## Dead layer and largest thickness of a perpendicular CoFeB film

The two interfaces of an MgO/CoFeB/MgO stack can hold the magnetization normal to the film, while the magnetostatic energy pulls it into the plane. The balance sets a largest nominal thickness $d_c$ for a perpendicular film. We ask in which direction and how far $d_c$ moves when one property of the stack is changed, and what the same change does to a film of fixed nominal thickness. Each of five changes is first predicted by reasoning and then calculated.

### The model and its thickness limit

We use SI units and the following premises.

- The film has nominal (deposited) thickness $d$. Intermixing leaves a dead thickness $d_x$, summed over both faces, that carries no moment. The magnetic thickness is $t=d-d_x>0$.
- The magnetic part has a uniform magnetization of magnitude $M_s$, at an angle $\theta$ to the film normal. The moment per area is $M_s(d-d_x)$.
- The interfaces contribute an energy per area $K_i\sin^2\theta$, where $K_i>0$ is the sum over both interfaces. There is no bulk anisotropy.
- $M_s$, $K_i$ and $d_x$ do not depend on $d$. The film is laterally infinite, except in the fifth change.

The normal component of the magnetization produces an internal field $-M_s\cos\theta$ along the normal. The magnetostatic energy per volume is therefore $K_d\cos^2\theta$, with $K_d=\mu_0M_s^2/2$. The energy per area is

$$
E(\theta)=K_i\sin^2\theta+K_d\,t\cos^2\theta=K_d\,t+\sigma\sin^2\theta ,
\qquad
\sigma=K_i-K_d\,(d-d_x). \tag{1}
$$

For $\sigma>0$ the minima lie at $\theta=0$ and $\pi$, and $\sigma$ is the barrier per area for uniform rotation between them. For $\sigma<0$ the minimum lies in the plane. The film is thus perpendicular in the window

$$
d_x<d<d_c,\qquad d_c=d_x+t_c,\qquad t_c=\frac{K_i}{K_d}=\frac{2K_i}{\mu_0M_s^2}. \tag{2}
$$

Inside this window $\sigma=K_d(d_c-d)$: the barrier is proportional to the distance from the upper edge.

An in-plane field $H$ adds $-\mu_0M_stH\sin\theta$ to Eq. (1). For $\sigma>0$, minimizing the sum gives $\sin\theta=H/H_k$ up to saturation at the anisotropy field

$$
H_k=\frac{2\sigma}{\mu_0M_st}=M_s\left(\frac{t_c}{t}-1\right). \tag{3}
$$

The numbers below belong to a model film with the assumed parameters $M_s$ = 1.1 × 10⁶ A/m, $K_i$ = 2.0 mJ/m² and $d_x$ = 0.4 nm. These give $K_d$ = 7.60 × 10⁵ J/m³, $t_c$ = 2.63 nm and $d_c$ = 3.03 nm. The reference film has $d$ = 2.4 nm, so that $t$ = 2.0 nm, $\sigma$ = 0.479 mJ/m² and $\mu_0H_k$ = 0.436 T.

### Rules for prediction

The barrier is the difference of two energies, each of which can exceed it. A fractional change in either is magnified by their ratio to the difference. Define the gain

$$
G=\frac{K_i}{\sigma}=\frac{t_c}{d_c-d},\qquad\text{so that}\qquad \frac{K_d\,t}{\sigma}=G-1 .
$$

Within the window $G>1$, and $G$ diverges as $d$ approaches $d_c$. The reference film has $G$ = 4.17. Differentiating Eqs. (1) to (3) gives, to first order,

$$
\delta d_c=\delta d_x+t_c\left(\frac{\delta K_i}{K_i}-2\,\frac{\delta M_s}{M_s}\right), \tag{4}
$$

$$
\frac{\delta\sigma}{\sigma}=G\,\frac{\delta K_i}{K_i}-(G-1)\left(2\,\frac{\delta M_s}{M_s}+\frac{\delta t}{t}\right), \tag{5}
$$

$$
\frac{\delta H_k}{H_k}=G\,\frac{\delta K_i}{K_i}-(2G-1)\,\frac{\delta M_s}{M_s}-G\,\frac{\delta t}{t}, \tag{6}
$$

where $\delta t=\delta d-\delta d_x$. Equation (4) does not contain $d$: the shift of the limit is a property of the stack. The response of a particular film, Eqs. (5) and (6), depends through $G$ on how close that film is to the limit.

### First change: a thicker dead layer

Let further intermixing add $\delta d_x$ = 0.1 nm at fixed $d$, $K_i$ and $M_s$. This removes a fraction $\varepsilon=\delta d_x/t$ = 5.0% of the moment. The same $\varepsilon$ sets the size of the next three changes.

*Reasoning.* The lost material cost magnetostatic energy in the perpendicular state and supplied none of the anisotropy. Its loss must therefore favour that state. Both edges of the window move up by $\delta d_x$, and its width $t_c$ stays the same. With $\delta t/t=-\varepsilon$, Eq. (5) predicts a rise of the barrier by $(G-1)\varepsilon$ = 15.9%. Equation (6) predicts a larger rise of the anisotropy field, $G\varepsilon$ = 20.9%, because the field also has less moment to act on.

*Calculation.* Primes denote the changed film. Equation (2) gives $d_c'$ = 3.13 nm. Since $\sigma$ is linear in $t$, it rises by the predicted amount, to 0.555 mJ/m². From Eq. (3),

$$
\frac{H_k'}{H_k}-1=\frac{G\varepsilon}{1-\varepsilon},
$$

which is 22.0%.

The sign of this response rests on holding $K_i$ fixed. Equation (1) can be written $\sigma=(K_i+K_dd_x)-K_dd$, so at fixed $M_s$ the barrier and the limit depend on the interfaces through the combination $K_i+K_dd_x$. If the intermixing also lowers $K_i$, the two effects cancel for a loss of $K_d\,\delta d_x$ = 0.076 mJ/m², or 3.8% of $K_i$. A greater loss lowers both $d_c$ and $\sigma$.

### Second change: a lower magnetization

Now remove the same fraction $\varepsilon$ of the moment by lowering $M_s$ uniformly, at fixed $d$, $d_x$ and $K_i$.

*Reasoning.* The magnetostatic energy per area is proportional to $M_s^2t$. It is linear in the thickness but quadratic in the magnetization. The barrier should therefore gain about twice as much as in the first change, namely $2(G-1)\varepsilon$ = 31.7%. The lower edge of the window stays in place, and the upper edge should rise by $2\varepsilon t_c$ = 0.263 nm. The predicted rise of $H_k$ is $(2G-1)\varepsilon$ = 36.7%.

*Calculation.* Replacing $M_s$ by $(1-\varepsilon)M_s$ gives

$$
t_c'=\frac{t_c}{(1-\varepsilon)^2},\qquad
\frac{\sigma'}{\sigma}-1=(G-1)(2\varepsilon-\varepsilon^2).
$$

The limit rises by 0.284 nm, the barrier by 30.9% and the anisotropy field by 37.8%. The gain in barrier is $2-\varepsilon$ times that of the first change, although the two films have equal moments per area.

### Third change: weaker interfaces

Let $K_i$ fall by the fraction $\varepsilon$ at fixed $d$, $d_x$ and $M_s$.

*Reasoning.* The interfaces now balance a proportionally smaller magnetic thickness, so $d_c$ should fall by $\varepsilon t_c$ = 0.132 nm. The moment is unchanged, so $\sigma$ and $H_k$ should fall by one common fraction, $G\varepsilon$ = 20.9%.

*Calculation.* All three quantities are linear in $K_i$, and the first-order predictions hold for a finite change: $d_c'$ = 2.90 nm, $\sigma'$ = 0.379 mJ/m² and $\mu_0H_k'$ = 0.345 T. The barrier vanishes when the fractional loss of $K_i$ reaches $1/G$, here 24.0%.

Suppose that the two interfaces contribute equally and that one is replaced by an interface with no anisotropy, at unchanged $d_x$. The limit falls to $d_x+t_c/2$ = 1.72 nm. This is more than half of the original $d_c$, because the dead thickness is not halved. A film stays perpendicular after this replacement if $G<2$. The reference film does not: its $\sigma$ becomes −0.521 mJ/m², and its magnetization lies in the plane.

### Fourth change: heating

Let heating lower $M_s$ to $mM_s$, with $m=1-\varepsilon$, at fixed $d$ and $d_x$. We assume that the interface anisotropy follows the magnetization as $K_i\propto M_s^n$, and take the assumed exponent $n$ = 3.

*Reasoning.* The second and third changes now act together and in opposite directions. The magnetostatic energy falls as $m^2$ and the interface energy as $m^n$. The limit therefore falls for $n>2$, stays fixed for $n=2$ and rises for $n<2$. Inserting $\delta M_s/M_s=-\varepsilon$ and $\delta K_i/K_i=-n\varepsilon$ in Eqs. (4) to (6) gives

$$
\delta d_c=-(n-2)\,\varepsilon t_c,\qquad
\frac{\delta\sigma}{\sigma}=-\left[2+(n-2)G\right]\varepsilon,\qquad
\frac{\delta H_k}{H_k}=-\left[1+(n-2)G\right]\varepsilon .
$$

For the assumed exponent we expect losses of 0.132 nm in the limit, 30.9% in the barrier and 25.9% in the anisotropy field.

*Calculation.* Equations (1) and (2) give

$$
t_c'=m^{\,n-2}\,t_c,\qquad \sigma'=m^2K_d\left(m^{\,n-2}\,t_c-t\right).
$$

The limit falls by 0.132 nm, the barrier by 28.6% and the anisotropy field by 24.8%. For $n=2$ the barrier would still fall by the factor $m^2$, so a fixed limit does not imply a fixed barrier. For $n>2$ the film turns into the plane when $m$ reaches $(t/t_c)^{1/(n-2)}$, which is 0.760 for the reference film.

### Fifth change: patterning into a disc

Cut the film into a disc of diameter $D$ = 40 nm, with unchanged $M_s$, $K_i$ and $d_x$, and keep the magnetization uniform.

*Reasoning.* The pole sheets on the two faces are now finite, which lowers the energy of the perpendicular state. In-plane magnetization now puts poles on the rim, which raises the energy of that state. Both effects increase $\sigma$ and move the limit up. For a rough estimate at this diameter we count only a strip along the edge, and take its width equal to the separation $t$ of the pole sheets. To first order in $t/D$, this strip occupies a share $4t/D$ = 0.20 of the area. Taking this share as an estimate of the fraction by which the term $K_dt$ is reduced, we expect the barrier to rise by about $(G-1)\,4t/D$ = 63%.

*Calculation.* The volume-averaged demagnetizing factors obey $N_x+N_y+N_z=1$, and $N_x=N_y$ by symmetry. Hence

$$
\sigma'=K_i-fK_d\,t,\qquad f=N_z-N_x=\frac{3N_z-1}{2}. \tag{7}
$$

To find $N_z$, take the magnetization along the axis. The faces carry pole densities $\pm M_s$, and the sum of their self-energies and mutual energy is

$$
U=\frac{\mu_0M_s^2}{4\pi}\iint\left(\frac1\rho-\frac{1}{\sqrt{\rho^2+t^2}}\right)d^2r\,d^2r' .
$$

Both integrals run over one face, and $\rho=|\mathbf r-\mathbf r'|$. A given displacement of length $\rho=uD$ is weighted by the overlap area of two circles with centres that far apart. This area is $D^2g(u)/2$, where $g(u)=\arccos u-u\sqrt{1-u^2}$. Writing $U=N_zK_d\,t\,\pi D^2/4$ and $\tau=t/D$, we obtain

$$
N_z=\frac{2}{\pi\tau}\int_0^1 g(u)\left(1-\frac{u}{\sqrt{u^2+\tau^2}}\right)du . \tag{8}
$$

Since $g\le\pi/2$ and the bracket integrates to $1+\tau-\sqrt{1+\tau^2}<\tau$, we have $N_z<1$ and $f<1$. This proves the predicted sign.

For the reference thickness, Eq. (8) gives $N_z$ = 0.876 and $f$ = 0.815. The barrier rises by 58.8%, close to the estimate at this value of $t/D$. The anisotropy field, $2\sigma'/(\mu_0M_st)$, rises by the same fraction.

Because $f$ depends on thickness, the balance $\sigma'=0$ becomes the implicit equation $t\,f(t/D)=t_c$. Solving it numerically between $t_c$ and $2t_c$ gives a magnetic thickness of 3.70 nm. The disc therefore turns from perpendicular to in-plane at a nominal thickness of 4.10 nm, above the limit of the infinite film.

### The responses compared

For the disc, $d_c$ denotes the nominal thickness of the change from perpendicular to in-plane within the interval $t_c<t<2t_c$. The last three columns refer to the nominal thickness $d$ = 2.4 nm.

| Change | $d_c$ (nm) | Moment per area (mA) | $\sigma$ (mJ/m²) | $\mu_0H_k$ (T) |
|---|---|---|---|---|
| Reference | 3.03 | 2.20 | 0.479 | 0.436 |
| Thicker dead layer | 3.13 | 2.09 | 0.555 | 0.532 |
| Lower $M_s$ | 3.31 | 2.09 | 0.628 | 0.601 |
| Lower $K_i$ | 2.90 | 2.20 | 0.379 | 0.345 |
| Heating, $n$ = 3 | 2.90 | 2.09 | 0.342 | 0.328 |
| Disc, $D$ = 40 nm | 4.10 | 2.20 | 0.761 | 0.692 |

The thicker dead layer, the lower magnetization and the heating leave the same moment per area, yet the first two raise the limit and the barrier while the third lowers them. The moment of one film thus fixes neither the size nor the sign of the response. A thickness series of extended films separates the parameters. The straight line $M_s(d-d_x)$ gives $M_s$ as its slope and $d_x$ as its zero. The line $\sigma(d)$, obtained from $H_k$ through Eq. (3), then gives $K_i$ when extrapolated to $d=d_x$, and it crosses zero at $d_c$.

The plot below shows $\sigma(d)$ for the six cases of the table, with $\delta d_x$ = 0.1 nm, $\varepsilon$ = 5.0%, $n$ = 3 and $D$ = 40 nm held fixed as $d$ varies; each curve crosses zero at its own $d_c$. The thicker dead layer and the lower $K_i$ shift the reference line without changing its slope $-K_d$, while the lower $M_s$ and the heating also reduce the slope by the factor $(1-\varepsilon)^2$. Only the disc departs from a straight line, because $f$ depends on thickness, and its $\sigma$ stays positive up to 4.10 nm.

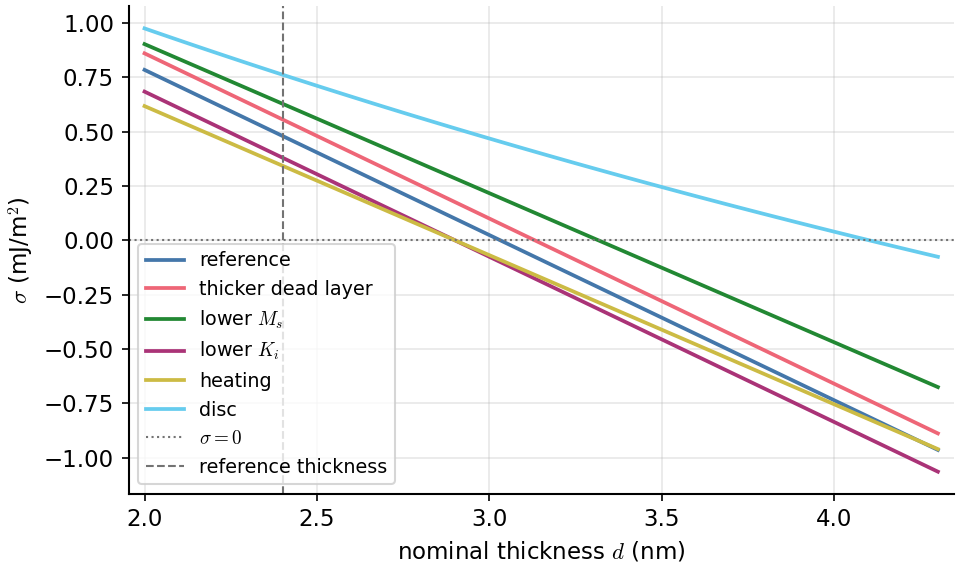

